\section*{Scaling solution for an inverse-square interaction in a time-dependent trap}

Particles that repel each other with an inverse-square potential, and start from their ground state in an isotropic harmonic trap, respond to a change of the trap stiffness by a dilation. One scale factor $b(t)$ determines the wave function, the density and the time-dependent Kohn--Sham (KS) potential from their initial forms.

\subsection*{Premises and conventions}

Consider $N$ identical spin-$\frac12$ fermions of mass $m$ in $d$ dimensions, with the Hamiltonian
\begin{equation}\label{eq:H}
H(t)=\sum_{i=1}^N\Big[-\frac{\hbar^2}{2m}\nabla_i^2+v(\mathbf r_i,t)\Big]+W,\qquad
v=\frac m2\omega^2(t)r^2,\qquad
W=\sum_{i<j}\frac{g}{|\mathbf r_i-\mathbf r_j|^2}.
\end{equation}
The positions are collected in $X=(\mathbf r_1,\dots,\mathbf r_N)$, with $X^2=\sum_i r_i^2$. Spin variables are suppressed in wave functions and summed in densities. A dot denotes a time derivative.

\begin{itemize}
\item[P1.] The coupling obeys $g\ge0$. The Hamiltonian is defined by its quadratic form on the wave functions for which the kinetic energy, $\langle W\rangle$ and $\langle X^2\rangle$ are finite. No further boundary condition is imposed where particles meet.
\item[P2.] The function $\omega^2(t)$ is real and piecewise continuous, and $\omega=\omega_0>0$ for $t<0$. At $t=0$ the system is in a ground state $\Psi_0$ of the Hamiltonian $H_0$ with trap frequency $\omega_0$. This state has energy $E_0$, density $n_0$ and zero current density.
\item[P3.] The density $n_0$ is also that of a ground-state determinant of noninteracting particles in a local potential $v_{s,0}=\frac12m\omega_0^2r^2+v_{\mathrm{Hxc},0}$. Its orbitals are $\varphi_{k,0}$, with energies $\varepsilon_k$. The KS system starts in this determinant.
\item[P4.] The density and the initial determinant fix the KS potential $v_s$ up to a function of time. This is the Runge--Gross theorem when the potentials are Taylor expandable in time and the surface terms at infinity vanish; otherwise it is a premise. For linear response, the potential is taken to be differentiable with respect to the density at $n_0$.
\end{itemize}

The Hartree-exchange-correlation (Hxc) potential is defined as a whole, $v_{\mathrm{Hxc}}=v_s-v$. It is not split into parts, because the Hartree integral of $g/r^2$ contains $\int_0 r^{d-3}\,dr$, which diverges for $d\le2$.

\subsection*{Statement}

Let $b(t)$ solve the Ermakov equation
\begin{equation}\label{eq:erm}
\ddot b+\omega^2(t)\,b=\frac{\omega_0^2}{b^3},\qquad b(0)=1,\quad\dot b(0)=0,
\end{equation}
and define $\beta=\dot b/b$ and $\tau(t)=\int_0^t dt'/b^2(t')$. Under P1--P4 the following results hold for any $g$ and $N$.

\textbf{(a) Scaling of the state.} The wave function is
\begin{equation}\label{eq:psi}
\Psi(X,t)=b^{-Nd/2}\exp\Big[\frac{im\beta X^2}{2\hbar}-\frac{iE_0\tau}{\hbar}\Big]\Psi_0(X/b),
\end{equation}
and the density and the current density are
\begin{equation}\label{eq:n}
n(\mathbf r,t)=b^{-d}n_0(\mathbf r/b),\qquad \mathbf j(\mathbf r,t)=\beta\,\mathbf r\,n(\mathbf r,t).
\end{equation}

\textbf{(b) Scaling of the Hxc potential.} Up to an additive function of time, which is set to zero,
\begin{equation}\label{eq:vhxc}
v_{\mathrm{Hxc}}(\mathbf r,t)=b^{-2}\,v_{\mathrm{Hxc},0}(\mathbf r/b).
\end{equation}

\textbf{(c) Absence of memory.} The potential \eqref{eq:vhxc} equals the ground-state Hxc potential of the instantaneous density.

\textbf{(d) Breathing frequency.} While the trap frequency is held at a constant $\omega_1>0$, the quantity $b^2$ is a constant plus a sinusoid of angular frequency $2\omega_1$, whatever the amplitude. In particular, a system that has been driven and returned to its original trap breathes, if at all, at $2\omega_0$.

\textbf{(e) Linear response.} At frequency $\Omega$, the density response function $\chi=\delta n/\delta v$ and the kernel $f_{\mathrm{Hxc}}=\delta v_{\mathrm{Hxc}}/\delta n$ obey
\begin{equation}\label{eq:chi}
\int\chi(\mathbf r,\mathbf r';\Omega)\,\frac{mr'^2}{2}\,d^dr'=\frac{\nabla\cdot[\mathbf r\,n_0(\mathbf r)]}{4\omega_0^2-\Omega^2},
\end{equation}
\begin{equation}\label{eq:kernel}
\int f_{\mathrm{Hxc}}(\mathbf r,\mathbf r';\Omega)\,\nabla'\cdot[\mathbf r'n_0(\mathbf r')]\,d^dr'
=(2+\mathbf r\cdot\nabla)\,v_{\mathrm{Hxc},0}(\mathbf r)+c(\Omega),
\end{equation}
where $c(\Omega)$ is independent of position and reflects the freedom to add a function of time to the potential.

\subsection*{Proof}

\paragraph{Step 1. The scale factor exists and stays positive.}
Let $z(t)$ be the complex solution of the linear equation $\ddot z+\omega^2(t)z=0$ with $z(0)=1$ and $\dot z(0)=i\omega_0$. It exists for all $t\ge0$ by P2. Since $\omega^2$ is real, $\mathrm{Im}(z^*\dot z)$ has zero derivative and keeps its initial value $\omega_0$, so $z$ cannot vanish. Write $z=be^{i\phi}$ with $b>0$. The conservation law becomes $b^2\dot\phi=\omega_0$, and the real part of $e^{-i\phi}(\ddot z+\omega^2z)=0$ is
\begin{equation}
\ddot b-b\dot\phi^2+\omega^2b=0 .
\end{equation}
Eliminating $\dot\phi$ gives \eqref{eq:erm}, with the stated initial values. Thus $b=|z|$ is positive and finite at every time, and $b$ and $\dot b$ are continuous across jumps of $\omega^2$.

\paragraph{Step 2. Transformation to expanding coordinates.}
In this step let $X$ have any number $D$ of components, and let $b(t)$ be any positive function with a piecewise continuous second derivative. Put $Y=X/b$ and
\begin{equation}\label{eq:map}
F(X,t)=b^{-D/2}e^{i\theta}\,G(Y,\tau),\qquad \theta=\frac{m\beta X^2}{2\hbar}.
\end{equation}
The factor $b^{-D/2}$ compensates the change of the volume element, so the map from $G$ to $F$ is unitary. At fixed $X$ one has $\dot Y=-\beta Y$ and $\dot\tau=b^{-2}$. Differentiating the prefactor, the phase and the two arguments of $G$ in turn gives
\begin{equation}\label{eq:dt}
i\hbar\,\partial_tF=b^{-D/2}e^{i\theta}\Big[-\frac{i\hbar D\beta}{2}-\frac m2\dot\beta X^2-i\hbar\beta\,Y\cdot\nabla_Y+\frac{i\hbar}{b^2}\partial_\tau\Big]G .
\end{equation}
For the kinetic term use $\nabla_X\theta=m\beta X/\hbar$, $\nabla_X^2\theta=m\beta D/\hbar$ and $X\cdot\nabla_X=Y\cdot\nabla_Y$:
\begin{equation}\label{eq:kin}
-\frac{\hbar^2}{2m}\nabla_X^2F=b^{-D/2}e^{i\theta}\Big[-\frac{\hbar^2}{2mb^2}\nabla_Y^2-i\hbar\beta\,Y\cdot\nabla_Y-\frac{i\hbar D\beta}{2}+\frac m2\beta^2X^2\Big]G .
\end{equation}
When \eqref{eq:kin} is subtracted from \eqref{eq:dt}, the terms proportional to $i\hbar\beta$ cancel. The terms in $X^2$ combine through $\dot\beta+\beta^2=\ddot b/b$. Now include a potential $\frac12m\omega^2X^2+b^{-2}u(X/b)$, with an arbitrary function $u$, and substitute $X^2=b^2Y^2$. The result is the identity
\begin{equation}\label{eq:lemma}
\begin{split}
&\Big[i\hbar\partial_t+\frac{\hbar^2}{2m}\nabla_X^2-\frac m2\omega^2X^2-\frac{u(X/b)}{b^2}\Big]F\\
&\quad=b^{-D/2-2}e^{i\theta}\Big[i\hbar\partial_\tau+\frac{\hbar^2}{2m}\nabla_Y^2-\frac m2b^3(\ddot b+\omega^2b)Y^2-u(Y)\Big]G .
\end{split}
\end{equation}
If $b$ solves \eqref{eq:erm}, then $b^3(\ddot b+\omega^2b)=\omega_0^2$. The right side then contains the static potential $\frac12m\omega_0^2Y^2+u(Y)$. Each stationary solution $G$ in that potential therefore yields a solution $F$ in the time-dependent potential on the left.

\paragraph{Step 3. The interacting system.}
Take $D=Nd$ and $u=W$. The interaction is homogeneous of degree $-2$,
\begin{equation}\label{eq:hom}
b^{-2}\,W(X/b)=W(X),
\end{equation}
so the left side of \eqref{eq:lemma} is $[i\hbar\partial_t-H(t)]F$. The choice $G=e^{-iE_0\tau/\hbar}\Psi_0(Y)$ makes the right side vanish and turns \eqref{eq:map} into \eqref{eq:psi}.

This function equals $\Psi_0$ at $t=0$, because $b=1$ and $\beta=\tau=0$ there. It is antisymmetric, because $X^2$ is symmetric under permutations. It belongs to the class of P1: the dilation multiplies each of the three expectation values by a finite factor, and the phase adds to the gradient a term proportional to $X\Psi$, which is square integrable. Finally, the difference of two solutions has constant norm, since $H(t)$ is Hermitian, so the solution with this initial value is unique.

Integrating $N|\Psi|^2$ over $N-1$ positions produces a factor $b^{(N-1)d}$ and leaves the density in \eqref{eq:n}. The state $\Psi_0$ contributes no current by P2, while the phase gives each particle the velocity $(\hbar/m)\nabla_i\theta=\beta\mathbf r_i$. This gives the current in \eqref{eq:n} and proves (a).

\paragraph{Step 4. The Kohn--Sham system.}
Apply \eqref{eq:lemma} again, now with $D=d$, $u=v_{\mathrm{Hxc},0}$ and $G=e^{-i\varepsilon_k\tau/\hbar}\varphi_{k,0}$. The identity does not require $u$ to be homogeneous. Its right side vanishes by P3, so the orbitals
\begin{equation}\label{eq:orb}
\varphi_k(\mathbf r,t)=b^{-d/2}\exp\Big[\frac{im\beta r^2}{2\hbar}-\frac{i\varepsilon_k\tau}{\hbar}\Big]\varphi_{k,0}(\mathbf r/b)
\end{equation}
solve the time-dependent KS equations
\begin{equation}\label{eq:ks}
i\hbar\,\partial_t\varphi_k=\Big[-\frac{\hbar^2}{2m}\nabla^2+\frac m2\omega^2(t)r^2+b^{-2}v_{\mathrm{Hxc},0}(\mathbf r/b)\Big]\varphi_k .
\end{equation}
They start from the prescribed determinant and remain orthonormal. Their density is $\sum_k|\varphi_k|^2=b^{-d}n_0(\mathbf r/b)$, which is the interacting density. The local potential in \eqref{eq:ks} is therefore a KS potential for this evolution, and by P4 it is unique up to a function of time. Subtracting $v$ gives \eqref{eq:vhxc} and proves (b).

\paragraph{Step 5. Comparison with the ground-state potential.}
Hold $b$ fixed and dilate without the phase. By \eqref{eq:hom}, the function $\Psi_b=b^{-Nd/2}\Psi_0(X/b)$ satisfies
\begin{equation}
\Big[-\frac{\hbar^2}{2m}\nabla_X^2+\frac{m\omega_0^2}{2b^4}X^2+W\Big]\Psi_b=\frac{E_0}{b^2}\,\Psi_b .
\end{equation}
The dilation is unitary and multiplies the whole spectrum by $b^{-2}$, so it carries ground states into ground states. Hence $b^{-d}n_0(\mathbf r/b)$ is an interacting ground-state density in the potential $m\omega_0^2r^2/(2b^4)$. By the same argument it is a noninteracting ground-state density in the potential
\begin{equation}
b^{-2}v_{s,0}(\mathbf r/b)=\frac{m\omega_0^2r^2}{2b^4}+b^{-2}v_{\mathrm{Hxc},0}(\mathbf r/b).
\end{equation}
The Hohenberg--Kohn theorem fixes both potentials up to constants. Their difference is the ground-state Hxc potential of this density, and it coincides with \eqref{eq:vhxc}. This proves (c).

The result gives a sufficient condition for an adiabatic approximation to preserve the scaling motion. Write $n_b(\mathbf r)=b^{-d}n(\mathbf r/b)$, and suppose that an approximate energy functional obeys $E_{\mathrm{Hxc}}[n_b]=b^{-2}E_{\mathrm{Hxc}}[n]$ for all $n$. Varying $n$ on both sides gives
\begin{equation}
v_{\mathrm{Hxc}}[n_b](\mathbf r)=b^{-2}\,v_{\mathrm{Hxc}}[n](\mathbf r/b).
\end{equation}
The orbitals \eqref{eq:orb}, built from the ground state of that functional, then solve its time-dependent equations self-consistently, with the same $b(t)$. A local functional proportional to $\int n^p\,d^dr$ scales as $b^{-d(p-1)}$ and meets the condition for $p=1+2/d$.

\paragraph{Step 6. Breathing motion and energy.}
Define
\begin{equation}
C=\dot b^2+\omega^2b^2+\frac{\omega_0^2}{b^2}.
\end{equation}
On an interval where $\omega=\omega_1$, equation \eqref{eq:erm} gives $\dot C=2\dot b\,(\ddot b+\omega_1^2b-\omega_0^2/b^3)=0$. It also gives
\begin{equation}\label{eq:breath}
\frac{d^2(b^2)}{dt^2}=2\dot b^2-2\omega_1^2b^2+\frac{2\omega_0^2}{b^2}=2C-4\omega_1^2b^2 .
\end{equation}
This is a linear oscillator equation for $b^2$, with angular frequency $2\omega_1$ and centre $C/(2\omega_1^2)$. Neither $g$ nor $N$ appears in it, which proves (d). For a sudden switch from $\omega_0$ to $\omega_1$ at $t=0$, the initial values give $C=\omega_0^2+\omega_1^2$ and
\begin{equation}\label{eq:quench}
b^2(t)=\cos^2\omega_1t+\frac{\omega_0^2}{\omega_1^2}\sin^2\omega_1t .
\end{equation}

Let $T_0$, $W_0$ and $Q_0$ be the expectation values of the kinetic energy, $W$ and $X^2$ in $\Psi_0$. The expectation value of $H_0$ in $\Psi_b$ is $(T_0+W_0)/b^2+\frac12m\omega_0^2Q_0b^2$. It is stationary at $b=1$ by the variational principle, so
\begin{equation}\label{eq:virial}
T_0+W_0=\frac12m\omega_0^2Q_0=\frac{E_0}{2}.
\end{equation}
In the state \eqref{eq:psi} the phase adds $\frac12m\dot b^2Q_0$ to the kinetic energy; the cross term vanishes because $\Psi_0$ carries no current. The trap energy is $\frac12m\omega^2b^2Q_0$. With \eqref{eq:virial}, the size and the energy at time $t$ are
\begin{equation}\label{eq:energy}
\langle X^2\rangle=\frac{E_0}{m\omega_0^2}\,b^2,\qquad \langle H(t)\rangle=\frac{E_0}{2\omega_0^2}\,C .
\end{equation}
Both depend on $g$ and $N$ through the single factor $E_0$.

\paragraph{Step 7. Linear response.}
Put $\omega^2=\omega_0^2+\kappa(t)$, with $\kappa$ bounded, and $b=1+\eta$. To first order, \eqref{eq:erm} becomes $\ddot\eta+4\omega_0^2\eta=-\kappa$. Define transforms by $\eta(\Omega)=\int_0^\infty\eta(t)e^{i\Omega t}dt$ with $\mathrm{Im}\,\Omega>0$; real frequencies are reached as limits. Since $\eta$ and $\dot\eta$ vanish at $t=0$,
\begin{equation}\label{eq:eta}
\eta(\Omega)=\frac{\kappa(\Omega)}{\Omega^2-4\omega_0^2}.
\end{equation}
Differentiating \eqref{eq:n} and \eqref{eq:vhxc} with respect to $b$ at $b=1$ gives
\begin{equation}\label{eq:lin}
\delta n=-\eta\,\nabla\cdot(\mathbf r\,n_0),\qquad
\delta v_{\mathrm{Hxc}}=-\eta\,(2+\mathbf r\cdot\nabla)\,v_{\mathrm{Hxc},0}.
\end{equation}
The external perturbation is $\delta v=\frac12m\kappa r^2$. Inserting it and \eqref{eq:eta} into $\delta n=\int\chi\,\delta v\,d^dr'$ and cancelling $\kappa$ yields \eqref{eq:chi}. Inserting \eqref{eq:lin} into $\delta v_{\mathrm{Hxc}}=\int f_{\mathrm{Hxc}}\,\delta n\,d^dr'$ and cancelling $\eta$ yields \eqref{eq:kernel}. This proves (e). The position-dependent part of the right side of \eqref{eq:kernel} is the same at every frequency.

\subsection*{The Calogero--Sutherland chain}

\paragraph{Ground state.}
Take $d=1$ and write $g=\lambda(\lambda-1)\hbar^2/m$ with $\lambda>1$. Introduce $\ell=\sqrt{\hbar/(m\omega_0)}$, $\xi_i=x_i/\ell$ and $\xi_{ij}=\xi_i-\xi_j$. A finite $\langle W\rangle$ forces the wave function to vanish where two particles meet, so the different orderings of the particles decouple. Within one ordering consider
\begin{equation}\label{eq:cs}
\Psi_0\propto e^{S},\qquad S=\lambda\sum_{i<j}\ln|\xi_{ij}|-\frac12\sum_i\xi_i^2 .
\end{equation}
With $\partial_i=\partial/\partial\xi_i$ one has $\partial_iS=-\xi_i+\lambda\sum_{j\ne i}\xi_{ij}^{-1}$, and therefore
\begin{equation}
\begin{split}
\sum_i\partial_i^2S&=-N-2\lambda\sum_{i<j}\xi_{ij}^{-2},\\
\sum_i(\partial_iS)^2&=\sum_i\xi_i^2-\lambda N(N-1)+2\lambda^2\sum_{i<j}\xi_{ij}^{-2}.
\end{split}
\end{equation}
The second line uses $\xi_i/\xi_{ij}+\xi_j/\xi_{ji}=1$ for each pair. Its three-body terms cancel because $(\xi_{ij}\xi_{ik})^{-1}+(\xi_{ji}\xi_{jk})^{-1}+(\xi_{ki}\xi_{kj})^{-1}=0$. The kinetic operator acting on $e^S$ multiplies it by $-\hbar\omega_0/2$ times the sum of the two lines. The position-dependent terms cancel the trap and the interaction, leaving
\begin{equation}\label{eq:E0}
E_0=\frac{\hbar\omega_0}{2}\,\big[N+\lambda N(N-1)\big].
\end{equation}
The function \eqref{eq:cs} has no node inside an ordering, so it is the lowest state there. All orderings have the same energy, and $E_0$ is the ground-state energy of the chain.

\paragraph{Kohn--Sham potential for two electrons.}
Take $N=2$ and the assumed coupling $\lambda=2$, so that $E_0=3\hbar\omega_0$. Choose the spin singlet, whose normalised spatial wave function is
\begin{equation}
\Psi_0=\frac{(\xi_1-\xi_2)^2}{\sqrt{3\pi}\,\ell}\,e^{-(\xi_1^2+\xi_2^2)/2}.
\end{equation}
The integral $\int(\xi-y)^4e^{-y^2}dy=\sqrt\pi\,(\xi^4+3\xi^2+\frac34)$ over the real line gives
\begin{equation}\label{eq:n0}
n_0(x)=\frac{P(\xi)\,e^{-\xi^2}}{6\sqrt\pi\,\ell},\qquad P(\xi)=4\xi^4+12\xi^2+3 .
\end{equation}
With primes denoting derivatives with respect to $\xi$, the extrema satisfy $P'=2\xi P$, that is, $\xi\,(4\xi^4+4\xi^2-9)=0$. There is a minimum at the centre and there are two maxima at $\xi=\pm\xi_p$, with $\xi_p^2=(\sqrt{10}-1)/2$.

The KS determinant has one doubly occupied orbital, $\varphi_0=\sqrt{n_0/2}$. It is nodeless and hence the lowest orbital of its potential, so P3 is met. Solving the static KS equation for the potential gives $v_{s,0}=\varepsilon+\frac12\hbar\omega_0\,\varphi_0''/\varphi_0$. After subtraction of the trap,
\begin{equation}
\frac{v_{\mathrm{Hxc},0}}{\hbar\omega_0}=\frac{\varepsilon}{\hbar\omega_0}-\frac12+\frac{P''}{4P}-\frac{P'^2}{8P^2}-\frac{\xi P'}{2P}.
\end{equation}
At large $|\xi|$ the last three terms together tend to $-2$. The convention that $v_{\mathrm{Hxc},0}$ vanishes at infinity thus fixes $\varepsilon=\frac52\hbar\omega_0$. Inserting $P$, with $P'^2=64\xi^2(P+6)$, and applying \eqref{eq:vhxc} gives
\begin{equation}\label{eq:h}
v_{\mathrm{Hxc}}(x,t)=\frac{\hbar\omega_0}{b^2}\,h\Big(\frac{x}{b\ell}\Big),\qquad
h(\xi)=\frac{16\xi^2+12}{P(\xi)}-\frac{48\xi^2}{P(\xi)^2}.
\end{equation}
At the centre $h(0)=4$.

For this system the uniqueness in P4 follows by direct inversion. Write the orbital as $\sqrt{n/2}\,e^{i\vartheta}$. The imaginary part of the KS equation is the continuity equation. Since $n>0$ and $\partial_tn=-\beta\,\partial_x(xn)$, a current that vanishes at infinity requires $\hbar\,\partial_x\vartheta=m\beta x$. The real part then gives
\begin{equation}
v_s=\frac{\hbar^2}{2m}\frac{\partial_x^2\sqrt n}{\sqrt n}-\hbar\,\partial_t\vartheta-\frac{\hbar^2}{2m}(\partial_x\vartheta)^2
=\frac{v_{s,0}(x/b)}{b^2}-\frac{m\ddot b}{2b}x^2+c(t),
\end{equation}
where $c(t)$ collects the terms independent of $x$. By \eqref{eq:erm} this is the potential in \eqref{eq:ks}, up to $c(t)$.

\subsection*{Numerical illustration: a parabolic quantum wire}

Model a wire by this two-electron chain, with the transverse motion frozen. The assumed effective mass is $m=0.07\,m_e$ and the assumed axial confinement energy is $\hbar\omega_0=3$ meV. All values below are those of the model. The length unit is $\ell=19.0$ nm, the assumed coupling $\lambda=2$ corresponds to $g=2.18$ eV\,nm$^2$, and \eqref{eq:E0} gives $E_0=9$ meV. The root-mean-square position of an electron is $\sqrt{Q_0/2}=23.3$ nm.

A weak modulation of the trap has its resonance at $2\hbar\omega_0=6$ meV by \eqref{eq:chi}. The perturbation is even in $x$, so with the Hxc potential frozen it would couple the occupied orbital to the higher even KS levels. Diagonalising the static KS Hamiltonian in a sinc basis, on a grid of spacing $0.2\,\ell$ over $|x|\le5.0\,\ell$, reproduces $\varepsilon=7.50$ meV and places the next even level $4.31$ meV above it. This gap is smaller than $2\hbar\omega_0$. The response $\delta v_{\mathrm{Hxc}}$ in \eqref{eq:lin} is thus needed to put the resonance at the breathing frequency.

At $t=0$ let the confinement be lowered suddenly to $\hbar\omega_1=2$ meV. By \eqref{eq:energy} the energy drops to $E_0(\omega_0^2+\omega_1^2)/(2\omega_0^2)=6.50$ meV and then stays constant. By \eqref{eq:quench} the scale factor oscillates between $1$ and $\omega_0/\omega_1=1.50$, with period $t_B=\pi/\omega_1=1.03$ ps. The table follows half a period. It lists the position $x_p=b\ell\xi_p$ of the right density maximum, the central density from $\ell\,n(0,t)=1/(2\sqrt\pi\,b)$, and the central Hxc potential $4\hbar\omega_0/b^2$ from \eqref{eq:h}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t/t_B$ & $t$ (ps) & $b$ & $x_p$ (nm) & $\ell\,n(0,t)$ & $v_{\mathrm{Hxc}}(0,t)$ (meV)\\
\hline
$0$ & $0$ & $1$ & 19.8 & 0.282 & 12.00\\
$1/8$ & 0.129 & 1.088 & 21.5 & 0.259 & 10.14\\
$1/4$ & 0.258 & 1.275 & 25.2 & 0.221 & 7.38\\
$3/8$ & 0.388 & 1.438 & 28.5 & 0.196 & 5.81\\
$1/2$ & 0.517 & 1.500 & 29.7 & 0.188 & 5.33\\
\hline
\end{tabular}
\end{center}

In the second half of the period the entries are retraced in reverse order. At the largest expansion the central density has fallen by a factor of 1.50 and the central Hxc potential by a factor of 2.25. The period and the column for $b$ follow from \eqref{eq:quench}, so they are the same for a chain with any $N$ and $\lambda$ under this switch.

The Hxc potential \eqref{eq:h} of the two-electron wire with $\lambda=2$ is plotted against $x$ at the five times of the table, after the switch from $\hbar\omega_0=3$ meV to $\hbar\omega_1=2$ meV. Every curve is the initial profile stretched in width by $b$ and lowered by $b^2$. Over half a period the central peak thus falls from 12.00 meV to 5.33 meV while it widens by a factor of 1.50.

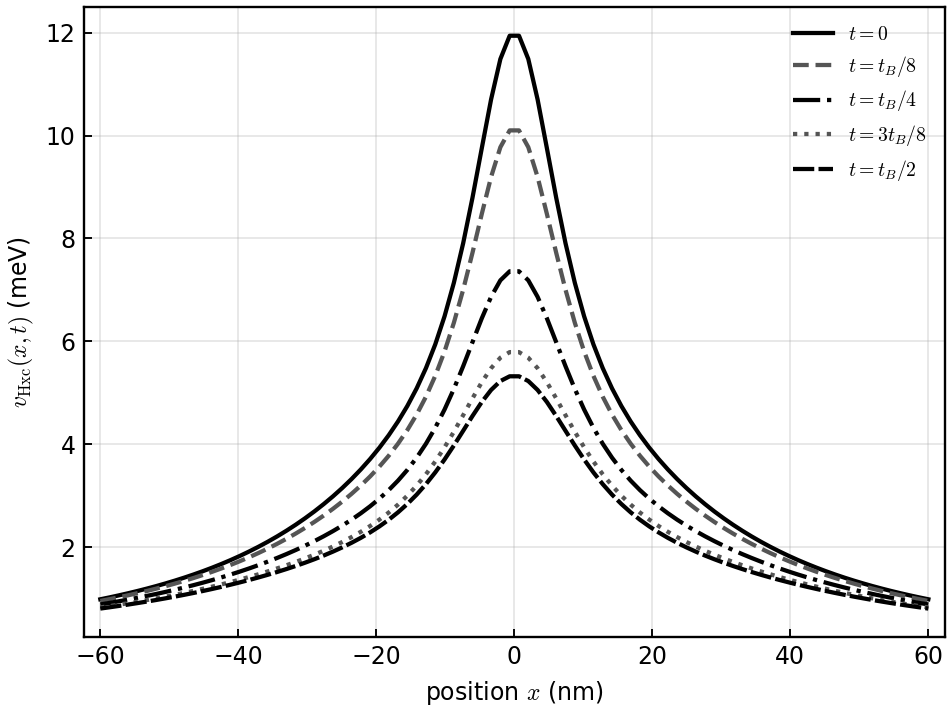

